A shallow germanium pyramid on a film compressed by 4 % pays for its {105} facets by area and gains elastic relief by volume. With edge energy left out, $E=\Delta\Gamma L^2-CL^3$, where $L$ is the base length, $\Delta\Gamma$ the surface cost per base area and $C$ the relief coefficient, the same for all three curves. Many expect half the surface cost to mean half the barrier.

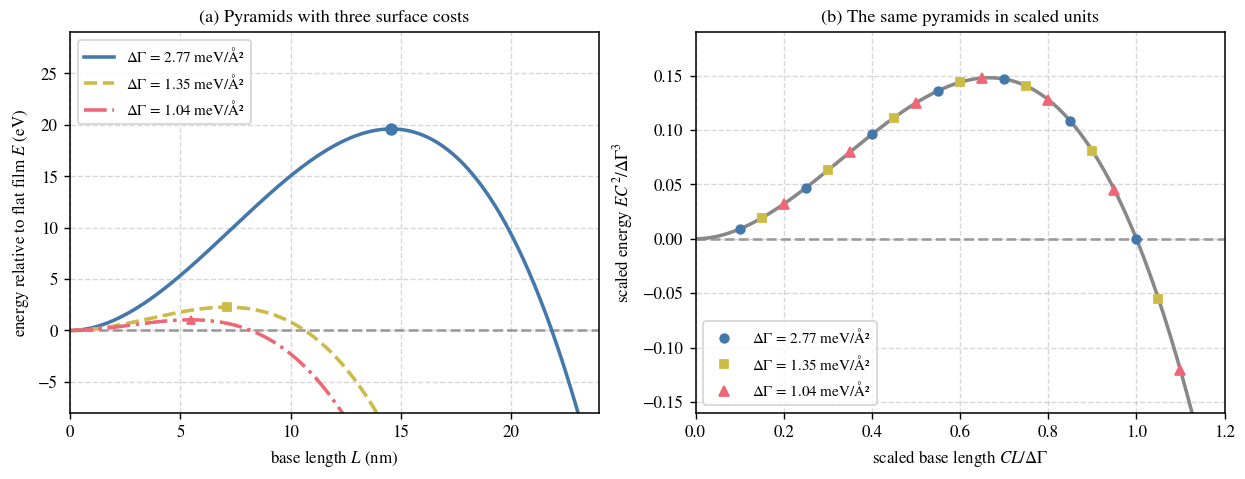

Test this on the blue and yellow maxima in (a). Blue is hypothetical, with the surface energies of unstrained germanium; the others use strained ones. The costs differ by a factor of 2.05, and so do the base lengths at the maxima. The heights differ by nearly nine.

The two terms cancel at $L_0=\Delta\Gamma/C$, the only length in the problem. The energy scale is therefore $\Delta\Gamma L_0^2=\Delta\Gamma^3/C^2$: one power from the price per area, two from the larger area needed before relief catches up. Indeed, $2.05^3\approx8.6$.

These units make the curves in (b) identical. The horizontal axis is also the ratio of relief to surface cost, so the position of the maximum tells you what fraction has been repaid when growth turns downhill.

The cube also magnifies errors. The costs come from an empirical potential, and the neglected extra compression of the surrounding terrace could by itself cancel most or all of the smallest one.